Wet-to-dry pressure drop of an irrigated packing below loading

Student: The packing of an ammonia stripper runs at 60 °C. I know its dry pressure drop. Why should a thin film of liquid change it by more than the volume it takes up?

Lecturer: Because the gas feels the lost space three times over. The claim is

Δp_wet/Δp_dry = (1 − h/e)⁻³, with h = (3 μL a² uL/(ρL g))^(1/3).

Here e is the dry void fraction, h the liquid volume per bed volume, and a the packing area per bed volume. The liquid has viscosity μL and density ρL, and uL is its volume flow per bed cross-section. Likewise ug is the gas volume flow per bed cross-section. Wet and dry beds have the same height, ug and gas density ρG. Pressure drop means the frictional part, with the weight of the gas column taken out.

Student: And "below loading"?

Lecturer: In this model it means that the gas does not alter the film. The film falls under gravity and viscosity, so h does not depend on ug.

ROUTE 1: FORCES

Student: Start with the film, then. Where does the 3 come from?

Lecturer: Treat the packing surface as vertical walls, all wetted by a flat film of thickness δ. Let y run from the wall into the liquid and let u(y) be the downward speed. In steady laminar flow the viscous force balances the weight:

μL u″ = −ρL g.

The liquid sticks to the wall, so u(0) = 0. The gas exerts no shear, so u′(δ) = 0. Integrating twice gives

u = (ρL g/μL)(δy − y²/2).

The flow per unit width of wall is

Γ = ∫₀^δ u dy = (ρL g/μL)(δ³/2 − δ³/6) = ρL g δ³/(3 μL).

Student: I am given uL, not Γ.

Lecturer: With vertical walls, a is also the wetted perimeter per bed cross-section. Hence Γ = uL/a, and

δ = (3 μL uL/(ρL g a))^(1/3).

The film volume per bed volume is h = aδ. Taking a inside the cube root turns 1/a into a², which gives the stated holdup.

Student: Now the gas. Drag goes as speed squared, so I expect an exponent of 2.

Lecturer: Write the force balance before you count. Let ε be the fraction open to gas: e when dry, e − h when wet. The gas moves at v = ug/ε. Let G be the pressure drop per unit height. In a unit bed volume, the pressure pushes on the gas with force εG. The surface resists with force aτ, where τ = f ρG v²/2 and f is a constant friction factor. Therefore

εG = a f ρG ug²/(2ε²), so G = a f ρG ug²/(2ε³).

Two powers of ε come from the speed. The third comes from the smaller gas cross-section on which the pressure acts.

Student: And f, a, ρG and ug cancel in the ratio?

Lecturer: Yes, since each is the same in both beds:

Δp_wet/Δp_dry = e³/(e − h)³ = (1 − h/e)⁻³.

Student: Why h/e and not h? The liquid fills a fraction h of the bed.

Lecturer: The gas never had the whole bed. It had e, and it loses h of that. The relative loss of gas space is h/e.

ROUTE 2: ENERGY

Student: I could still suspect the force balance. Can you get there without it?

Lecturer: Use power. For the liquid, take the principle of virtual power. For any trial speed w(y) that vanishes at the wall, the power of gravity equals the power taken up by viscous stress:

ρL g ∫₀^δ w dy = μL ∫₀^δ u′w′ dy.

The free surface contributes nothing because it carries no shear. Expand the speed in sines that fit both boundary conditions:

u = Σ cₙ sin(kₙy/δ), kₙ = (n + ½)π, n = 0, 1, 2, …

Choose w = sin(kₙy/δ). The left side becomes ρL g δ/kₙ. On the right the cosines are orthogonal, which leaves μL cₙ kₙ²/(2δ). Thus

cₙ = 2ρL g δ²/(μL kₙ³).

Each sine carries a flow cₙδ/kₙ, so

Γ = (2ρL g δ³/μL) Σ 1/kₙ⁴.

Student: That sum had better be 1/6.

Lecturer: It is. Since kₙ = (2n + 1)π/2, the sum equals (16/π⁴) Σ 1/(2n + 1)⁴. The odd fourth powers sum to π⁴/96, and 16/96 = 1/6. The mean film speed is therefore

U = Γ/δ = ρL g δ²/(3 μL).

The liquid flow is holdup times mean speed, uL = hU. Put δ = h/a and you have uL = ρL g h³/(3 μL a²). Solving for h returns the same holdup.

Student: And the gas, without a friction factor?

Lecturer: Follow its turbulent energy. The gap has hydraulic radius r = ε/a. Assume eddies of a size proportional to r and a speed proportional to v. They give up their kinetic energy in a time proportional to r/v. The power lost per gas volume is then

C ρG v²/(r/v) = C ρG v³/r,

with C a constant. Per bed volume, multiply by ε:

ε C ρG v³/r = C a ρG v³.

The pressure supplies the power G ug per bed volume. Equating the two and using v = ug/ε gives

G = C a ρG ug²/ε³.

The ratio between ε = e − h and ε = e is again (1 − h/e)⁻³.

Student: I object to the eddy size. Suppose it is a fixed length ℓ, set by the solid packing.

Lecturer: Then the lost power is ε C ρG v³/ℓ, and G = C ρG ug²/(ε²ℓ). The exponent drops to 2. So the third power rests on eddies that shrink with the gap. You have found the premise that carries the weight in this route.

A CHECK AND A NUMBER

Student: Show me a geometry where I can see the cube.

Lecturer: Take parallel vertical slots of width b, with N slots per unit width of bed. Then e = Nb and a = 2N. A film on both walls leaves b − 2δ for the gas. Each slot carries the same gas flow, so the speed varies as 1/(b − 2δ). The force balance G(b − 2δ) = 2τ adds one more such factor. The ratio is [b/(b − 2δ)]³. Since h/e = 2Nδ/(Nb) = 2δ/b, this is the same formula.

Student: And for the stripper?

Lecturer: Take a model bed. At 60 °C, assume a liquid density of 980 kg/m³ and a viscosity of 5 × 10⁻⁴ Pa s. Assume also a = 200 m⁻¹ and e = 0.9. The prescribed liquid flow is uL = 5 mm/s, and g = 9.81 m/s². The results are:

Film thickness δ: 0.157 mm
Holdup h: 0.0315
Filled share of the void, h/e: 0.0350
Δp_wet/Δp_dry: 1.113

The wet bed costs 11.3 percent more pressure drop than the dry one. With your fixed eddy length the increase would be 7.38 percent.

Student: If I double the liquid flow, does the increase double?

Lecturer: No. The holdup grows by the factor 2^(1/3), and the ratio becomes 1.145. The increase goes from 11.3 to 14.5 percent.

Both curves climb steeply at small liquid flow and then flatten. They show the increase over the dry pressure drop against uL, the upper one for eddies that shrink with the gap and the lower one for your fixed eddy length. The liquid properties are those of the model bed, with a = 200 m⁻¹ and e = 0.9 held fixed.

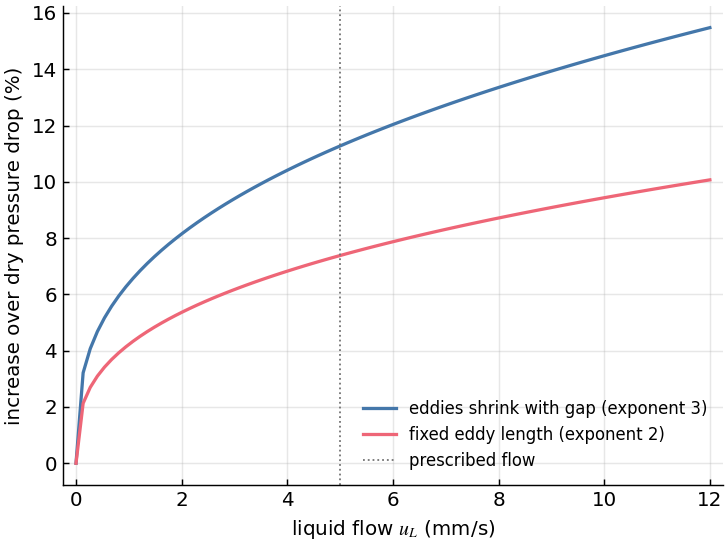

WHAT EACH ROUTE ASSUMES

Student: Which premises do the two routes share?

Lecturer: Both take:
- steady, laminar, flat films on vertical walls, with the whole area a wetted;
- no gas shear on the film, and no gas pressure gradient in its force or power balance;
- a gas-side area that stays equal to a;
- a gas density that is constant through the bed;
- a film surface treated as at rest when the gas drag is written;
- h smaller than e.

Student: And where do they differ?

Lecturer: Route 1 uses the local force balance in the film. For the gas it assumes a drag per area proportional to ρG v², with the same f wet and dry.

Route 2 uses virtual power and a complete set of sines for the film. For the gas it assumes that turbulent eddies dissipate the supplied power, that their size follows the hydraulic radius, and that C is the same wet and dry.

Student: So if the film roughened the surface and raised f?

Lecturer: Then f would no longer cancel. Route 1 would give (f_wet/f_dry)(1 − h/e)⁻³, and Route 2 would carry the factor C_wet/C_dry in the same place. The stated result is the case in which that factor is 1.